Two identical model atoms stand a distance $R$ apart. Each has one filled orbital ($i$ on the first, $j$ on the second) and one empty orbital ($a$ and $b$). Far out, all four fade as $e^{-\kappa r}$, apart from powers of $r$, the distance from their own atom. Two kinds of integral, computed from these orbitals, help an excitation hop across. The Coulomb one lets the cloud $ia$ on one atom act on the cloud $jb$ on the other. The exchange one, $(ij|ab)$, needs orbitals from both atoms to overlap. It is drawn for the raw orbitals and for orbitals mixed slightly to remove their overlaps ("orthogonalized").

**Your task:** decide from the shapes which integrals contain an exponential in $R$, then find $\kappa$.

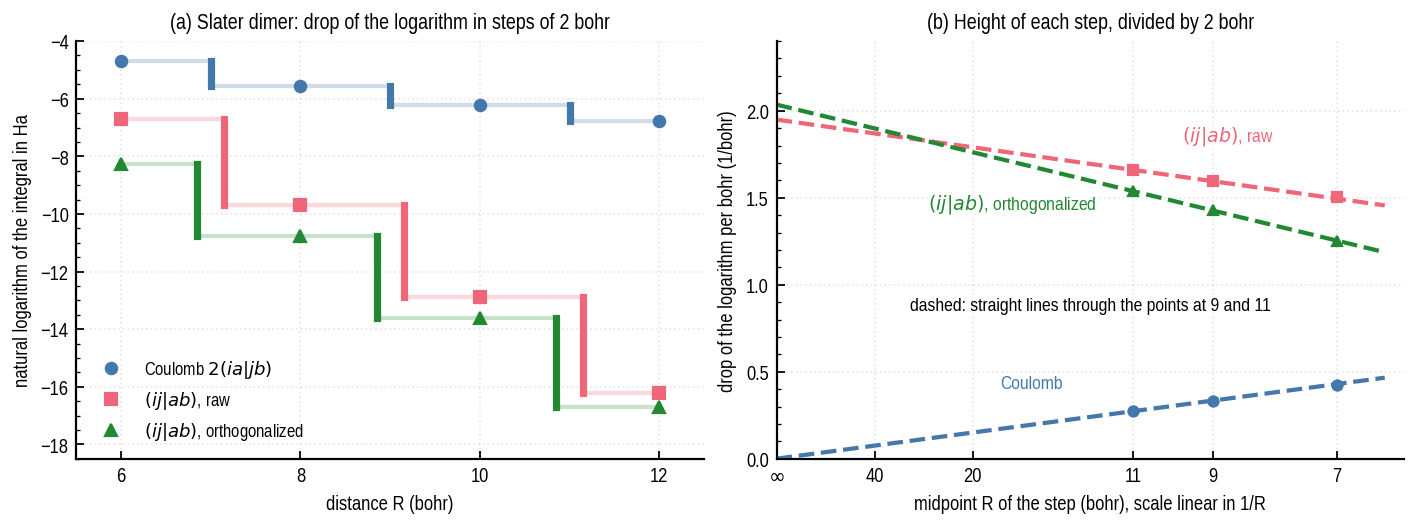

**Line of reasoning**

Suppose an integral varies as $R^{p}e^{-cR}$. Its logarithm is $p\ln R-cR$ plus a constant, so it drops per bohr by

$$c-\frac{p}{R}.$$

On the scale of panel (b), linear in $1/R$, this is a straight line. Its height at the left edge, where $R=\infty$, is $c$; its tilt gives the power $p$.

The blue line runs into the corner: $c=0$, no exponential. Its height at 9 bohr gives $-p\approx0.33\times9\approx3$, the $1/R^3$ law of two dipoles.

The salmon and green lines reach the left edge far above zero, so both contain an exponential. To link $c$ to $\kappa$, look between the atoms. There the two distances add up to $R$, so the product $ij$ carries $e^{-\kappa R}$. The product $ab$ carries another such factor. Hence $c=2\kappa$.

Read the two heights at the left edge and halve them. Your results should lie on either side of the value built into the model, $\kappa=1$ per bohr. They miss it slightly because several powers of $R$ are mixed, so the true curves are not exactly straight.

Now halve the green height at 7 bohr instead: you get only about 0.6. The growing powers of $R$ hide much of the exponential decay at that distance.